# Exponential growth of a protrusion inside a diffusion layer

## Statement

A metal is deposited under full diffusion control through a solution layer of thickness $\delta$. Diffusion runs in one dimension, to the flat base and to the flat top of a protrusion. As long as the height $h$ of the protrusion above the base is much smaller than $\delta$, it grows as

$$h(t)=h_0\,e^{t/\tau},\qquad \tau=\frac{\delta^2}{V_m D c_b}=\frac{nF\delta}{V_m i_L}. \tag{1}$$

Here $h_0$ is the height at $t=0$, $V_m$ the molar volume of the metal, $D$ the diffusion coefficient of the metal ion, $c_b$ its concentration in the bulk solution, $n$ the number of electrons taken up per ion, $F$ the Faraday constant and $i_L$ the limiting current density of the flat base.

Three further results follow from the same model.

**Thickness form.** If the base has grown by the thickness $L$ since $t=0$, then

$$h=h_0\,e^{L/\delta}. \tag{2}$$

**Finite height.** For any height with $0<h<\delta$,

$$\ln\frac{h}{h_0}-\frac{h-h_0}{\delta}=\frac{t}{\tau}. \tag{3}$$

**Lateral extent.** If the one-dimensional premise is dropped, a shallow undulation of wavenumber $k$ grows at the rate

$$\sigma(k)=\frac{k\delta\coth(k\delta)}{\tau}, \tag{4}$$

which tends to $1/\tau$ as $k\delta\to0$.

## Premises and conventions

The coordinate $z$ points from the base into the solution, and $z=0$ is the momentary surface of the base. The symbol $N$ denotes the magnitude of the molar ion flux into the electrode, and $i$ the magnitude of the cathodic current density. Both are therefore positive during deposition.

1. **Outer edge.** The concentration equals $c_b$ at the plane $z=\delta$. This plane keeps its distance $\delta$ from the base and moves along with it. The protrusion does not displace it.
2. **One-dimensional diffusion.** Ions move along $z$, without lateral exchange between the column of solution above the tip and the column above the base. The side walls of the protrusion receive no deposit.
3. **Transport by diffusion.** The liquid inside the layer is at rest relative to the substrate, and a supporting electrolyte is taken to suppress migration of the metal ion. The coefficient $D$ is constant.
4. **Full diffusion control.** The ion concentration is zero at the surface of the base and at the surface of the tip.
5. **Dilute solution.** The product $V_m c_b$ is much smaller than 1, and the initial transient of the concentration has decayed.
6. **Compact deposit.** Each arriving ion becomes one metal atom of a pore-free deposit, and the whole current serves this reaction.

The quantities $\delta$, $D$, $c_b$ and $V_m$ are constant in time.

## Proof of the growth law

### Step 1: the concentration profile is linear

Let $Z$ be the coordinate fixed to the substrate and $L(t)$ the position of the base, so that $z=Z-L(t)$. At fixed $Z$, Fick's second law holds in the liquid at rest. The chain rule turns it into

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+v_b\frac{\partial c}{\partial z},\qquad v_b=\frac{dL}{dt}.$$

Introduce the scaled variables $\xi=z/\delta$ and $\theta=t/\tau$, with $\tau=\delta^2/(V_mDc_b)$ taken for now as a definition. Multiplication by $\delta^2/D$ gives

$$\frac{\delta^2}{D\tau}\,\frac{\partial c}{\partial\theta}=\frac{\partial^2c}{\partial\xi^2}+\frac{v_b\delta}{D}\,\frac{\partial c}{\partial\xi}.$$

The first coefficient is $\delta^2/(D\tau)=V_mc_b$. For the second, the base velocity found in Step 3, $v_b=V_mDc_b/\delta$, gives $v_b\delta/D=V_mc_b$ as well. Both terms thus vanish in the dilute limit $V_mc_b\to0$ at fixed $\theta$, and the leading-order equation is

$$\frac{d^2c}{dz^2}=0.$$

The use of $v_b$ from Step 3 is consistent, because that velocity is the leading-order one which this equation yields.

The initial transient also fits this picture. With zero deviation at both ends of the base column, the slowest diffusion mode is $\sin(\pi z/\delta)$, and it decays with the time constant

$$t_D=\frac{\delta^2}{\pi^2D}=\frac{V_mc_b}{\pi^2}\,\tau. \tag{5}$$

In the dilute limit this time is short compared with $\tau$.

The solution of $d^2c/dz^2=0$ is a straight line. Above the base it runs from $c=0$ at $z=0$ to $c=c_b$ at $z=\delta$. Above the tip it runs from $c=0$ at $z=h$ to $c=c_b$ at the same outer plane:

$$c_{\text{base}}(z)=c_b\frac{z}{\delta},\qquad c_{\text{tip}}(z)=c_b\frac{z-h}{\delta-h}.$$

### Step 2: the fluxes

Fick's first law gives the flux along $+z$ as $-D\,dc/dz$. The flux into the electrode has the opposite direction, so $N=D\,dc/dz$ at the surface. The motion of the surface adds nothing to it, because the concentration that the surface sweeps up is zero. Hence

$$N_{\text{base}}=\frac{Dc_b}{\delta},\qquad N_{\text{tip}}=\frac{Dc_b}{\delta-h}.$$

The tip receives the larger flux, because the same concentration difference falls over the shorter path $\delta-h$.

### Step 3: the velocities

During $dt$ an area $A$ receives $NA\,dt$ moles of metal. They occupy the volume $V_mNA\,dt$ and raise the surface by $V_mN\,dt$. Each surface therefore advances relative to the substrate with the velocity $v=V_mN$:

$$v_b=\frac{V_mDc_b}{\delta},\qquad v_{\text{tip}}=\frac{V_mDc_b}{\delta-h}.$$

### Step 4: the growth of the height

The height is the distance between the two surfaces, so its rate of change is the difference of their velocities:

$$\frac{dh}{dt}=V_mDc_b\left(\frac1{\delta-h}-\frac1\delta\right).$$

Over a common denominator the bracket becomes

$$\frac1{\delta-h}-\frac1\delta=\frac{\delta-(\delta-h)}{\delta(\delta-h)}=\frac{h}{\delta(\delta-h)}.$$

With the definition of $\tau$ the growth equation takes the form

$$\frac{dh}{dt}=\frac{h}{\tau}\,\frac{1}{1-h/\delta}. \tag{6}$$

### Step 5: small height

For $h\ll\delta$ the last factor in (6) is replaced by its limit 1. This leaves

$$\frac{dh}{dt}=\frac h\tau .$$

Separation of the variables and integration from $h_0$ to $h$ give $\ln(h/h_0)=t/\tau$, which is the exponential law in (1).

### Step 6: the limiting current

Each ion takes up $n$ electrons, so the current density is $i=nFN$. On the base this is the limiting current density

$$i_L=\frac{nFDc_b}{\delta}.$$

Solved for the product of transport quantities, it reads $Dc_b=i_L\delta/(nF)$. Insertion into the definition of $\tau$ gives

$$\tau=\frac{\delta^2}{V_m}\,\frac{nF}{i_L\delta}=\frac{nF\delta}{V_mi_L}.$$

This is the second form in (1), and the proof of the growth law is complete.

## Proof of the thickness form

The base velocity of Step 3 is constant. Comparison with $\tau$ shows that

$$v_b=\frac{V_mDc_b}{\delta}=\frac{\delta}{\tau}.$$

The time constant is therefore the time in which the base grows by one diffusion-layer thickness. After the time $t$ the base has grown by $L=v_bt$, so $t/\tau=L/\delta$, and (1) becomes (2).

At given $\delta$, the amplification $h/h_0$ thus depends on the plated thickness and no longer on $D$, $c_b$ or $V_m$. A higher ion concentration shortens the plating time and the growth time by the same factor. The height doubles each time the base grows by $\delta\ln2$.

## Proof of the finite-height law

Equation (6) separates without approximation in $h/\delta$:

$$\left(\frac1h-\frac1\delta\right)dh=\frac{dt}{\tau}.$$

Integration from $h_0$ at $t=0$ to $h$ at $t$ gives (3). Taking the exponential of (3) yields

$$h=h_0\,e^{t/\tau}\,e^{(h-h_0)/\delta}. \tag{7}$$

By (6) the height increases, so $h>h_0$ for $t>0$ and the last factor exceeds 1. The exponential law therefore underestimates the height given by (6), and (7) states by how much.

Equation (7) also proves that the exponential law is the limit of small $h_0/\delta$ at fixed $t/\tau$. Since $h<\delta$, the last factor is smaller than $e$, and hence $h/\delta<(h_0/\delta)\,e^{1+t/\tau}$. The right-hand side tends to zero with $h_0/\delta$. The last factor in (7) then tends to 1.

An explicit form follows with $y=h/\delta$ and $y_0=h_0/\delta$. Equation (3) is equivalent to

$$-y\,e^{-y}=-y_0\,e^{-y_0}\,e^{t/\tau}.$$

The Lambert function $W$ is defined by $W(x)e^{W(x)}=x$. Its principal branch $W_0$ has values from $-1$ upwards, which fits $-y>-1$. Therefore

$$h=-\delta\,W_0\!\left(-\frac{h_0}{\delta}\,e^{t/\tau-h_0/\delta}\right). \tag{8}$$

The tip reaches the outer edge when $h=\delta$. By (3) this happens at

$$t_\delta=\tau\left(\ln\frac{\delta}{h_0}-1+\frac{h_0}{\delta}\right). \tag{9}$$

The velocity in (6) diverges there, so (3) and (8) apply for $t<t_\delta$. As $h_0/\delta\to0$, the ratio $t_\delta/\tau$ grows without bound, and any fixed $t/\tau$ used in the limit above lies within this range.

## Proof of the lateral-extent law

Premise 2 is now replaced by diffusion in the $xz$ plane, and the surface is the undulation

$$z=\varepsilon(t)\cos kx,$$

measured from its mean plane. Its amplitude is small against both $\delta$ and $1/k$, so terms of second order in $\varepsilon$ are dropped. Surface energy does not enter, because premise 4 fixes the surface concentration at zero whatever the curvature.

The quasi-steady concentration obeys Laplace's equation with $c=c_b$ at $z=\delta$ and $c=0$ on the undulating surface. The trial solution is

$$c=c_b\frac z\delta+\varepsilon B\,\frac{\sinh k(\delta-z)}{\sinh k\delta}\cos kx .$$

Each term satisfies Laplace's equation: the first is linear in $z$, and in the second the factor $k^2$ from the hyperbolic sine cancels the factor $-k^2$ from the cosine. The second term vanishes at $z=\delta$, as the outer condition requires. On the surface, to first order in $\varepsilon$,

$$0=\frac{c_b}{\delta}\,\varepsilon\cos kx+\varepsilon B\cos kx,\qquad\text{so}\qquad B=-\frac{c_b}{\delta}.$$

The gradient at the surface is then

$$\frac{\partial c}{\partial z}=\frac{c_b}{\delta}+\frac{c_b}{\delta}\,k\coth(k\delta)\,\varepsilon\cos kx .$$

The slope of the surface and $\partial c/\partial x$ are both of first order in $\varepsilon$. Their product is of second order and drops out of the vertical velocity, which is therefore $V_mD\,\partial c/\partial z$. The uniform part moves the mean plane with $v_b$. The part proportional to $\cos kx$ gives

$$\frac{d\varepsilon}{dt}=\frac{V_mDc_b}{\delta}\,k\coth(k\delta)\,\varepsilon=\frac{k\delta\coth(k\delta)}{\tau}\,\varepsilon,$$

which is (4).

With $x=k\delta$, the limit $x\coth x\to1$ for $x\to0$ recovers the one-dimensional rate. For shallow undulations, premise 2 thus corresponds to wavelengths much longer than $2\pi\delta$. For $x>0$ the function $x\cosh x-\sinh x$ is positive, since it is zero at $x=0$ and has the positive derivative $x\sinh x$. Hence $x\coth x>1$, and every undulation of finite wavelength grows faster than the one-dimensional law states.

## The role of the moving outer edge

Premise 1 lets the outer edge follow the base. The exponential depends on this. Suppose instead that the edge is fixed relative to the substrate, at the initial distance $\delta$ from the base. The gap $\Lambda(t)$ between base and edge then shrinks with the base velocity:

$$\frac{d\Lambda}{dt}=-\frac{V_mDc_b}{\Lambda},\qquad \Lambda^2=\delta^2\left(1-\frac{2t}{\tau}\right).$$

For $h\ll\Lambda$, the argument of Steps 4 and 5 with $\Lambda$ in place of $\delta$ gives

$$\frac{dh}{dt}=\frac{V_mDc_b}{\Lambda^2}\,h=\frac{h}{\tau\,(1-2t/\tau)}.$$

Integration yields

$$h=\frac{h_0}{\sqrt{1-2t/\tau}},\qquad t<\frac\tau2 .$$

This agrees with (1) to first order in $t/\tau$, since both expressions begin with $h_0(1+t/\tau)$. Their second-order terms differ: $\tfrac32(t/\tau)^2$ here against $\tfrac12(t/\tau)^2$ in the exponential.

## Numerical illustration

The example is a model of silver deposition from a nitrate bath onto a contact pad. The reaction $\mathrm{Ag^+}+e^-\to\mathrm{Ag}$ has $n=1$. The diffusion layer is 100 µm thick, and the bath contains 100 mol/m³ of silver ions together with a supporting nitrate. A broad, flat-topped protrusion has the initial height 1 µm, and deposition lasts 3600 s. The model uses an assumed diffusion coefficient of 1.5 × 10⁻⁹ m²/s and an assumed molar volume of 10 cm³/mol. The results below belong to this model.

The dilute-solution parameter is $V_mc_b=$ 0.00100. By (5), the initial transient decays with the time constant 0.675 s. The other results are:

| Quantity | Formula | Value |
|---|---|---|
| limiting current density | $i_L=FDc_b/\delta$ | 14.5 mA/cm² |
| base velocity | $v_b=V_mDc_b/\delta$ | 15 nm/s |
| time constant | $\tau=\delta^2/(V_mDc_b)$ | 6670 s |
| plated thickness of the base | $L=v_bt$ | 54 µm |
| amplification | $e^{t/\tau}$ | 1.72 |
| height by the exponential law (1) | $h_0e^{t/\tau}$ | 1.72 µm |
| height by the finite-height law (8) | $-\delta W_0(\ldots)$ | 1.73 µm |

The two heights differ by 0.73 % of the exponential value, which is the excess given by the last factor in (7). The height doubles in $\tau\ln2=$ 4620 s, while the base grows by $\delta\ln2=$ 69.3 µm. By (9), the tip would reach the outer edge of the layer after 2.41 × 10⁴ s.

How far can the exponential law be trusted as the protrusion grows? The plot compares the heights from (1) and (8) over a longer deposition, with $h_0=$ 1 µm, $\delta=$ 100 µm and the other parameters of the example held fixed, and it ends shortly before the tip reaches the outer edge. The two curves nearly coincide at first, but later the finite-height law rises ever more steeply above the exponential.

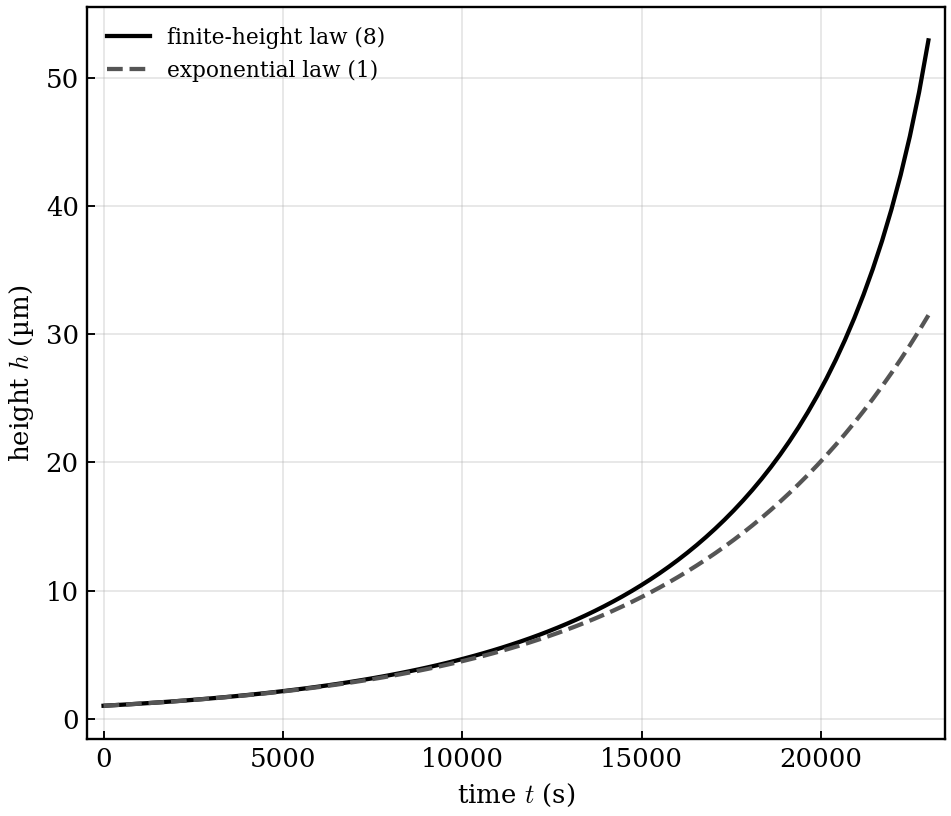

